Uniform steady state, current and kinematic waves of the ASEP on a ring

1. Model and conventions

The asymmetric simple exclusion process (ASEP) is defined here on a ring of L ≥ 3 sites, with site L + 1 identified with site 1. Site i has occupation nᵢ = 0 or 1, and a configuration C is the list of all occupations. A particle hops to the right (increasing i) at rate p and to the left at rate q, provided that the target site is empty. The attempts are independent Poisson events, and the rates are the same on all bonds. We take p > q ≥ 0, since the opposite bias follows by reflection, and write

v = p − q > 0.

Lengths are measured in lattice spacings until Section 8, so v is also a velocity. Hops conserve the particle number N, which we take in the range 1 ≤ N ≤ L − 1. The mean density is ρ₀ = N/L. The number of configurations is Ω = B(L, N), where B(L, N) = L!/[N!(L − N)!] is the binomial coefficient.

With w(C → C′) the rate of a transition, the probability P(C, t) obeys the master equation

dP(C)/dt = Σ [w(C′ → C)P(C′) − w(C → C′)P(C)],   (1)

where the sum runs over all C′ ≠ C.

2. Pairwise balance and the steady state

Call a maximal run of occupied sites a cluster, and let C contain m clusters. On a ring with at least one particle and one hole, each cluster has one rightmost and one leftmost particle, which coincide for a cluster of length one.

Each cluster offers two exits from C: its rightmost particle hops right at rate p, or its leftmost particle hops left at rate q.

Each cluster also offers two entries into C. A particle that has just hopped right has an empty site on its left, so it is the leftmost particle of a cluster. Likewise, a particle that has just hopped left is the rightmost particle of a cluster. The first entry has rate p and the second has rate q.

Pair the exit of rate p with the entry of rate p of the same cluster, and do the same for q. If all configurations have the same probability P, the two probability fluxes in each pair cancel. This is pairwise balance. The right side of (1) becomes m(p + q)P − m(p + q)P = 0 for every C, so the distribution

P(C) = 1/Ω   (2)

is stationary.

To prove uniqueness, we show that right hops connect any two configurations. Hold one particle fixed and move the others up behind it to form a single cluster. This cluster can be shifted by one site by moving its particles in turn, rightmost first. Shift it until its leftmost particle lies on an occupied site of the target configuration, then move the other particles to their target sites, again rightmost first. The Markov chain is therefore irreducible. A finite irreducible chain in continuous time has a unique stationary distribution and converges to it from any initial distribution, so (2) is the steady state.

Two configurations related by one hop exchange the net probability flux (p − q)/Ω. The steady state thus violates detailed balance, although its weights do not depend on p and q.

3. The stationary current

The expected net rate of hops from i to i + 1 in a given configuration is

jᵢ = p nᵢ(1 − nᵢ₊₁) − q nᵢ₊₁(1 − nᵢ).   (3)

The occupation nᵢ changes through hops across its two bonds. Multiplying (1) by nᵢ and summing over configurations therefore gives the lattice continuity equation

d⟨nᵢ⟩/dt = ⟨jᵢ₋₁⟩ − ⟨jᵢ⟩.   (4)

Averages in the state (2) reduce to counting. If k specified sites are occupied and l other specified sites are empty, the remaining N − k particles are distributed over L − k − l sites. The probability of this event is

B(L − k − l, N − k)/B(L, N) = (N)ₖ (L − N)ₗ/(L)ₖ₊ₗ,   (5)

where (N)ₖ = N(N − 1)…(N − k + 1) is the falling factorial. For k = l = 1, both products in (3) have the mean N(L − N)/[L(L − 1)]. The stationary current through every bond is then

J_L = (p − q) N(L − N)/[L(L − 1)] = vρ₀(1 − ρ₀) L/(L − 1).   (6)

The factor L/(L − 1) comes from the fixed particle number. Indeed, (5) with k = 2 and l = 0 gives the covariance of two distinct sites as

N(N − 1)/[L(L − 1)] − ρ₀² = −ρ₀(1 − ρ₀)/(L − 1),

and subtracting this from ρ₀(1 − ρ₀) reproduces ⟨nᵢ(1 − nᵢ₊₁)⟩.

Now let L → ∞ with N/L → ρ and with k and l fixed. The probability (5) tends to ρᵏ(1 − ρ)ˡ, so any fixed set of sites becomes independently occupied with probability ρ. This is the Bernoulli product measure, and its current is

J(ρ) = (p − q)ρ(1 − ρ).   (7)

4. Euler scaling

Consider initial states whose density varies on the scale of the ring, and introduce X = i/L and T = t/L. We adopt the premise of local equilibrium: as L → ∞ at fixed X and T, the occupations near site i follow the product measure with a local density ρ(X, T), except at isolated discontinuities. Then ⟨nᵢ⟩ → ρ and ⟨jᵢ⟩ → J(ρ).

Multiply (4) by a smooth periodic function φ(i/L), sum over i, and shift the index in the term containing jᵢ₋₁. Since d/dT = L d/dt,

d/dT [(1/L) Σᵢ φ(i/L)⟨nᵢ⟩] = Σᵢ [φ((i + 1)/L) − φ(i/L)]⟨jᵢ⟩.

The difference in the last bracket is φ′(i/L)/L + O(1/L²). Because |⟨jᵢ⟩| ≤ p, the remainders add up to O(1/L). Both sums become integrals around the ring:

d/dT ∫ φρ dX = ∫ φ′ J(ρ) dX.

This is the weak form of a conservation law. The law is unchanged by a common rescaling of space and time, so we may write it in the variables x = LX and t = LT:

∂ρ/∂t + ∂J(ρ)/∂x = 0.   (8)

Where ρ is smooth, the chain rule gives

∂ρ/∂t + c(ρ) ∂ρ/∂x = 0,   c(ρ) = J′(ρ) = (p − q)(1 − 2ρ).   (9)

Since c is linear in ρ, multiplying (9) by −2v yields the inviscid Burgers equation, ∂c/∂t + c ∂c/∂x = 0.

5. Kinematic waves

Put ρ = ρ₀ + δρ in (9). To first order in δρ the solution is δρ = f(x − c(ρ₀)t), with f the initial perturbation. This kinematic wave travels to the right for ρ₀ < 1/2, stands still at half filling, and travels to the left for ρ₀ > 1/2. The mean particle velocity is J(ρ₀)/ρ₀ = v(1 − ρ₀), so relative to the particles the wave moves backward at speed vρ₀.

For finite amplitude, (9) says that ρ is constant along curves with dx/dt = c(ρ), which are therefore straight lines. With a smooth initial profile r(x), the characteristic starting at x₀ is

x = x₀ + v[1 − 2r(x₀)]t,   ρ = r(x₀).

Differentiating both relations with respect to x₀ and dividing gives

∂ρ/∂x = r′(x₀)/[1 − 2vt r′(x₀)].   (10)

Decreasing parts of the profile flatten, while increasing parts steepen. The gradient first diverges at t = 1/(2v max r′). A nonconstant periodic profile has r′ > 0 somewhere, so every such profile loses its smoothness in finite time.

6. Fronts and fans

Let the density jump from ρₗ on the left to ρᵣ on the right at a point moving with velocity s. In a short fixed interval containing this front, the particle number changes at the rate s(ρₗ − ρᵣ). By (8) this equals the net inflow J(ρₗ) − J(ρᵣ). Since

J(ρₗ) − J(ρᵣ) = v(ρₗ − ρᵣ)(1 − ρₗ − ρᵣ),

the front velocity is

s = (p − q)(1 − ρₗ − ρᵣ) = [c(ρₗ) + c(ρᵣ)]/2.   (11)

Conservation allows either sign of the jump. We select among weak solutions by a second premise: the density is the limit, as D → 0⁺, of the solution of (8) with a term D ∂²ρ/∂x² added on the right.

For a travelling profile ρ(z), with z = x − st, this equation reads −sρ′ + J(ρ)′ = Dρ″, the primes denoting d/dz. Integrating from z = −∞, where ρ = ρₗ and ρ′ = 0, and inserting (11) gives

Dρ′ = J(ρ) − J(ρₗ) − s(ρ − ρₗ) = v(ρ − ρₗ)(ρᵣ − ρ).

The right side is positive for ρ between ρₗ and ρᵣ. A profile joining the two values must therefore increase, which requires ρₗ < ρᵣ. In that case the solution is

ρ = (ρₗ + ρᵣ)/2 + [(ρᵣ − ρₗ)/2] tanh[v(ρᵣ − ρₗ)z/(2D)],

and it tends to a sharp front as D → 0⁺. Characteristics enter this front from both sides, because c(ρₗ) − s = s − c(ρᵣ) = v(ρᵣ − ρₗ) > 0.

By Kruzhkov's theorem, for bounded initial data and a smooth current function the limit D → 0⁺ exists and is the unique entropy solution of (8). For a strictly concave current such as (7), a piecewise smooth weak solution is the entropy solution if all its jumps have ρₗ < ρᵣ. It therefore suffices to construct a solution with this property.

Take an initial step at x = 0 with ρₗ > ρᵣ. Neither the step nor (8) contains a length, so we try ρ = g(ξ) with ξ = x/t. Equation (9) becomes

[c(g) − ξ] g′(ξ) = 0.

Either g is constant or v(1 − 2g) = ξ. Joining these pieces continuously gives the rarefaction fan

ρ = ρₗ   for x ≤ c(ρₗ)t,
ρ = (1/2)[1 − x/((p − q)t)]   for c(ρₗ)t ≤ x ≤ c(ρᵣ)t,   (12)
ρ = ρᵣ   for x ≥ c(ρᵣ)t.

This solution has no jump for t > 0, so it is the selected one. Equations (2) and (6) hold for every finite ring of Section 1. Equations (8) to (12) hold in the Euler limit under the two premises, and on a ring (12) applies until the fan meets another wave.

7. Two domains on the ring

Choose densities ρ₁ < ρ₂, with Δ = ρ₂ − ρ₁ and mean ρ₀ = (ρ₁ + ρ₂)/2. Start with ρ₂ on −L/2 < x < 0 and ρ₁ on 0 < x < L/2. The downward step at x = 0 opens into a fan. The upward step at x = L/2 is a front, which by (11) moves at c₀ = c(ρ₀).

In the coordinate y = x − c₀t the front rests at y = ±L/2, and (12) becomes

ρ = ρ₀ − y/(2vt)   for |y| ≤ vΔt.   (13)

Both edges of the fan reach the front at

t* = L/(2vΔ).   (14)

For t > t* the linear profile in (13) fills the ring. The densities beside the front are then ρₗ = ρ₀ − L/(4vt) and ρᵣ = ρ₀ + L/(4vt). Their sum remains 2ρ₀, so the front keeps the velocity c₀. The jump remains upward and decays as L/(2vt), and the density relaxes to the uniform value ρ₀.

8. The single-step growth model

Assign a height hᵢ to the bond between sites i and i + 1. Let a be the horizontal spacing of the columns and b the magnitude of the height difference between neighbours, and define

hᵢ − hᵢ₋₁ = b(1 − 2nᵢ).

A particle is a downward segment and a hole an upward one. Going once around the ring changes the height by b(L − 2N), so a fixed particle number imposes the fixed tilt of a vicinal surface. The slope corresponding to density ρ is

u = (b/a)(1 − 2ρ).   (15)

The pair (nᵢ, nᵢ₊₁) = (1, 0) is a local minimum of the height. A right hop turns it into a local maximum and raises hᵢ by 2b, leaving the other heights unchanged. Thus p is the deposition rate at minima and q the evaporation rate at maxima, and d⟨hᵢ⟩/dt = 2b⟨jᵢ⟩. With u₀ the mean slope, (6) and (15) give the stationary growth velocity

V = 2bJ_L = (bv/2)[1 − (au₀/b)²] L/(L − 1).   (16)

In physical length units, the wave and front velocities (9) and (11) are

ac = a²vu/b,   as = a²v(uₗ + uᵣ)/(2b).   (17)

Small undulations therefore travel uphill. A front has uₗ > uᵣ and is a sharp ridge, while a fan is a valley that rounds off.

For the two domains of Section 7, let H(y) be the height measured from a plane of slope u₀. By (15), ∂H/∂y = −2b(ρ − ρ₀). This equals by/(vt) inside the fan, so the valley is a parabola, and it equals bΔ between the right edge of the fan and the ridge. Integrating from y = 0 to L/2 gives the ridge-to-valley amplitude

A(t) = (bΔL/2)[1 − t/(2t*)]   for t ≤ t*,
A(t) = bL²/(8vt)   for t ≥ t*.   (18)

The amplitude has halved at t*, and from then on it is independent of the initial contrast Δ.

9. Numerical illustration

As a model of a growing vicinal Si surface, take the assumed parameters a = 0.4 nm, b = 0.1 nm, p = 12 s⁻¹ and q = 2 s⁻¹. The results below belong to this model. Let the ring have L = 10000 sites and N = 4000 particles, so that its period is 4000 nm and ρ₀ = 0.40. By (15) the mean slope is u₀ = 0.050, a tilt of 2.86°.

Equation (6) gives J_L = 2.40024 s⁻¹, against the limit J(ρ₀) = 2.40000 s⁻¹ from (7). The surface grows at V = 0.480 nm/s by (16), and small long undulations drift uphill at 0.800 nm/s by (17).

Now prepare the same surface as two domains of equal width, with ρ₁ = 0.35 and ρ₂ = 0.45. Their slopes are 0.075 and 0.025, and the initial amplitude is A(0) = 50 nm. In the Euler description the ridge moves uphill at 0.800 nm/s, while the left and right edges of the rounded valley move at 0.400 nm/s and 1.20 nm/s. These edges reach the ridge at t* = 5000 s, when the amplitude is 25 nm. The profile then consists of parabolic arcs joined at sharp ridges, and its amplitude falls as 1/t, to 6.25 nm at t = 4t*.

The valley rounds into a parabola that replaces the straight flanks by t*, while the ridges at y = ±L/2 stay sharp and their height above the valley falls from 50 nm to 6.25 nm at 4t*. The curves show H(y) − H(0), the height above the valley bottom with the mean tilt removed, at five times in the frame moving with the ridges. They belong to the two domains with ρ₁ = 0.35 and ρ₂ = 0.45, for which the period is 4000 nm and t* = 5000 s.

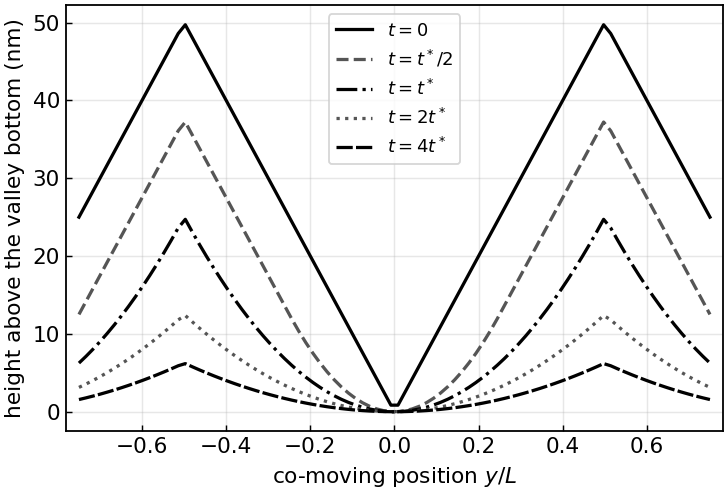

